Two-step electron capture through an excited state: response to a changed parameter

STATEMENT

A defect in state D captures a conduction electron into an excited state X. From X the defect either relaxes to the ground state G, which completes the capture, or returns the electron to the band. X and G carry the same charge, one electron more than D.

Premises and symbols:

• Capture from D into X has the coefficient C₁. The density of free electrons is n, and N_D and N_X are the densities of defects in D and in X.
• X relaxes to G at the rate k_d and re-emits its electron at the rate e₁. It reaches thermal equilibrium with the lattice before it does either.
• Hole capture returns G to D and keeps all densities stationary. Direct capture from D into G, thermal escape from G and hole capture by X are left out.
• The electrons are nondegenerate and in thermal equilibrium within a parabolic band of effective density of states N_c.
• The level of X lies E₁ below the band edge. E₁ does not depend on the temperature T. The degeneracy of X divided by that of D is g. Boltzmann's constant is k.

The effective coefficient C_eff is defined by the rate of completed captures per volume, C_eff n N_D. Then

(1) C_eff = C₁ P, with P = k_d/(k_d + e₁),

(2) e₁ = C₁ N_c exp(−E₁/kT)/g,

(3) 1/C_eff = 1/C₁ + 1/C₂, with C₂ = g k_d exp(E₁/kT)/N_c.

P is the probability that an electron held in X completes the capture. When re-emission dominates, k_d/e₁ → 0, C_eff tends to C₂ and no longer depends on C₁.

Response rule. If a change multiplies C₁ by a and C₂ by b, C_eff is multiplied by

(4) F = 1/[P/a + (1 − P)/b],

where P is taken before the change. F is a weighted harmonic mean of a and b, so it lies between them.

Response to temperature. Let C₁ be proportional to exp(−E_a/kT) and k_d to exp(−E_b/kT), so that E_a and E_b are the barriers of the first and second step. The apparent barrier, defined as E_app = −d ln C_eff/d(1/kT), is

(5) E_app = P E_a + (1 − P)(E_b − E₁ − 3kT/2).

The term 3kT/2 comes from N_c, which is proportional to T^(3/2). When re-emission dominates, the product C_eff T^(3/2) has the apparent barrier E_b − E₁, which is negative if the level of X is deeper than the second barrier is high.

Response to electron density. C_eff does not contain n. The rate of completed captures per defect that is not in G is

(6) r = k_d n/(n + n_s), with n_s = (k_d + e₁)/C₁.

It is proportional to n for n much smaller than n_s and tends to k_d for n much larger.

THE QUESTION

Consider a model of a gallium-vacancy complex with one excited state in n-type GaN. All its parameters are assumed, and the results are the model's:

• band mass 0.2 electron masses, and g = 2;
• C₁ = 10⁻⁷ cm³/s at 300 K, with E_a = 0.05 eV;
• k_d = ν exp(−E_b/kT), with ν = 10⁹ s⁻¹ and E_b = 0.15 eV;
• E₁ = 0.2 eV.

In which direction, and by what factor, does capture respond to each of these changes, made one at a time?

Change 1. At 300 K, C₁ is multiplied by 10.
Change 2. At 300 K, k_d is multiplied by 10.
Change 3. At 300 K, the level of X is deepened by 0.05 eV, with C₁ and k_d held.
Change 4. The temperature is raised from 300 K to 400 K.
Change 5. The temperature is raised from 150 K to 170 K.
Change 6. Changes 1 and 2 are repeated at 150 K.
Change 7. At 300 K, n is raised from 10¹³ cm⁻³ to 10¹⁶ cm⁻³.

In changes 1 and 6, E₁, g and N_c are held. By (2), e₁ then changes in proportion to C₁.

ANSWER BY REASONING

One number of the starting state governs the first three answers. At 300 K the completion probability is P = 0.0581, less than a tenth. Most electrons that enter X return to the band.

Change 1: a slight rise. Faster capture fills X faster, but detailed balance makes X re-emit its electrons to the band faster by the same factor. In (4), a = 10 and b = 1. However large a becomes, F stays below 1/(1 − P) = 1.06. The rise is therefore less than a tenth. Holding e₁ fixed would wrongly make C_eff grow in proportion to C₁.

Change 2: a strong rise, somewhat less than proportional. Now a = 1 and b = 10. For a small change of C₂ the logarithmic response d ln C_eff/d ln C₂ is 1 − P. It decreases as k_d grows, because P grows. Hence F is less than b^(1 − P) = 8.75.

Change 3: a strong rise. A deeper level holds the electron longer, which gives relaxation more time. C₂ is multiplied by the Boltzmann factor b = exp(δ/kT) = 6.92, where δ is the added depth, while a = 1. The argument of change 2 gives F less than b^(1 − P) = 6.18.

Change 4: a fall, although both steps are thermally activated. Heating speeds up relaxation from X, but it reduces the population of X more strongly. Equation (5) gives E_app = −0.0807 eV at the start. The curve of ln C_eff against 1/kT is concave, as proved below, so its tangent lies above it. Extending the tangent to 400 K gives an upper bound on F of 0.458.

Change 5: a rise. At 150 K the completion probability is P = 0.893, more than one half. The first step carries the greater weight in (5), and E_app = 0.0372 eV is positive. At 170 K it is still positive, 0.0178 eV. Since E_app decreases steadily with temperature, C_eff rises throughout the interval. The tangent at the start gives an upper bound on F of 1.40.

Change 6: the two responses exchange their order. Raising C₁ now has the stronger effect. The logarithmic response to C₁ starts at P and decreases as C₁ grows, so F is less than a^P = 7.82. Raising k_d can increase C_eff by no more than the factor 1/P = 1.12, because P cannot exceed 1.

Change 7: no change of C_eff, and a rise of r that is less than proportional to n. The higher density fills X, and defects in X cannot capture again in this model. Since r stays below k_d, its factor of increase stays below (n + n_s)/n, taken at the initial density. This bound is 53.0, whereas n rises by the factor 1000.

ANSWER BY CALCULATION

The effective density of states is N_c = 2[m*kT/(2πħ²)]^(3/2), where m* is the band mass. At 300 K this gives the starting values

N_c = 2.24 × 10¹⁸ cm⁻³,
k_d = 3.02 × 10⁶ s⁻¹,
e₁ = 4.90 × 10⁷ s⁻¹,
C₂ = 6.16 × 10⁻⁹ cm³/s,
C_eff = 5.81 × 10⁻⁹ cm³/s.

Changes 1 to 3 follow by inserting the new parameters into (1) and (2):

Change 1: C_eff = 6.13 × 10⁻⁹ cm³/s, a factor of 1.06.
Change 2: C_eff = 3.81 × 10⁻⁸ cm³/s, a factor of 6.57.
Change 3: C_eff = 2.99 × 10⁻⁸ cm³/s, a factor of 5.15.

For change 4 both channels are recalculated. C₁ is multiplied by a = 1.62, and C₂ by b = 0.400. With the starting value of P, rule (4) gives the factor 0.419 and C_eff = 2.43 × 10⁻⁹ cm³/s.

For change 5 the starting value is C_eff = 1.29 × 10⁻⁸ cm³/s. The channels change by a = 1.58 and b = 0.526. C_eff becomes 1.68 × 10⁻⁸ cm³/s, a factor of 1.30.

For change 6, rule (4) with P at 150 K gives a factor of 5.09 when C₁ is raised and 1.11 when k_d is raised.

For change 7, n_s = 5.20 × 10¹⁴ cm⁻³ lies between the two densities. Equation (6) gives r = 5.70 × 10⁴ s⁻¹ before the change and r = 2.87 × 10⁶ s⁻¹ after it, a factor of 50.4.

E_app is positive at 170 K and negative at 300 K, so C_eff has its maximum between these temperatures. Setting E_app = 0 in (5) gives the condition

P E_a = (1 − P)(E₁ − E_b + 3kT/2).

For the model it is met at T = 184 K. Heating raises C_eff below this temperature and lowers it above.

The temperature T is varied in the figure, which shows C_eff, C₁ and C₂ with E₁ = 0.2 eV, E_a = 0.05 eV, E_b = 0.15 eV and the other parameters of the model held fixed. C_eff stays below both C₁ and C₂, approaching the rising C₁ on the cold side and the falling C₂ on the hot side. Its maximum, marked by the vertical line, lies slightly below the temperature at which C₁ and C₂ cross.

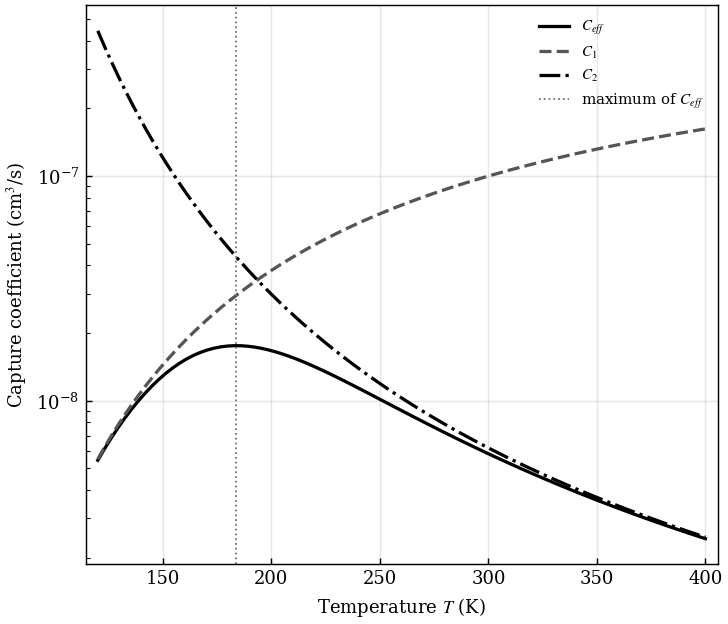

PROOFS

Steady state, equation (1). The density of defects in X obeys

dN_X/dt = C₁ n N_D − (e₁ + k_d) N_X.

In the stationary state the right side is zero, so N_X = C₁ n N_D/(e₁ + k_d). Completed captures occur at the rate k_d N_X per volume. Division by n N_D gives C_eff = C₁ k_d/(k_d + e₁).

The same fraction follows from the fate of a single electron. It is still in X after a time t with probability exp[−(k_d + e₁)t]. Integrating k_d times this probability over all t from zero to infinity gives P.

Detailed balance, equation (2). Let the electrons have the chemical potential μ, and let E_c be the band edge. In equilibrium the grand canonical distribution gives

N_X/N_D = g exp[(μ − E_c + E₁)/kT],
n = N_c exp[(μ − E_c)/kT].

Detailed balance requires that capture into X and re-emission from X cancel each other, C₁ n N_D = e₁ N_X. Inserting the two expressions removes μ and leaves (2). Under the premises, C₁ and e₁ depend on the temperature but not on μ, so the relation also holds in the stationary state away from equilibrium.

Series form, equation (3). The reciprocal of (1) is

1/C_eff = 1/C₁ + e₁/(C₁ k_d).

By (2), the last term equals N_c exp(−E₁/kT)/(g k_d), from which C₁ has cancelled. This term is 1/C₂. Equation (1) gives C_eff/C₁ = P, and (3) then gives C_eff/C₂ = 1 − P. As k_d/e₁ → 0, P tends to zero and C_eff/C₂ tends to 1.

Response rule, equation (4). After the change, the reciprocal coefficient is 1/(aC₁) + 1/(bC₂). Multiplying it by the old C_eff gives P/a + (1 − P)/b, which is 1/F. For small changes the rule becomes

d ln C_eff = P d ln C₁ + (1 − P) d ln C₂.

This gives the logarithmic responses used above. Because P = C₂/(C₁ + C₂), P decreases when C₁ grows and increases when C₂ grows. Each logarithmic response therefore decreases as its own coefficient grows.

Apparent barrier, equation (5). Write β = 1/kT. Then −d ln C₁/dβ = E_a. The coefficient C₂ is proportional to β^(3/2) exp[(E₁ − E_b)β], so

−d ln C₂/dβ = E_b − E₁ − 3/(2β).

Weighting the two derivatives with P and 1 − P gives (5). When re-emission dominates, P → 0 and the first term vanishes. Multiplying C_eff by T^(3/2) adds 3kT/2 to the apparent barrier and leaves E_b − E₁.

The sign has a direct interpretation. In this limit N_X equals n N_D g exp(E₁/kT)/N_c, its value in equilibrium with the band. At fixed n and N_D, heating reduces this population through the energy E₁ and through N_c, while it increases k_d through E_b.

Concavity and the maximum. Differentiating (5) once more, with the dependence of P on β included, gives

−d² ln C_eff/dβ² = 3(1 − P)/(2β²) + P(1 − P)[E_a + E₁ − E_b + 3/(2β)]².

For P between 0 and 1 the first term is positive and the second is not negative. Hence ln C_eff is strictly concave in β, its tangents lie above it, and E_app increases with β, which means that it decreases with temperature.

For E_a > 0, 1/C₁ grows without bound as β → ∞. As β → 0, 1/C₂ grows without bound because of the factor β^(−3/2). C_eff therefore tends to zero at both ends. With strict concavity of its logarithm, it has one maximum, at the temperature where E_app = 0.

Electron density, equation (6). The stationary state gives N_X/N_D = C₁ n/(k_d + e₁) = n/n_s. The rate per defect outside G is k_d N_X/(N_D + N_X), which equals k_d n/(n + n_s). For n much smaller than n_s this becomes C_eff n, because k_d/n_s = C_eff. The coefficient C_eff thus keeps its value at every n within the premises, and the saturation of r comes from the decreasing share of defects in D.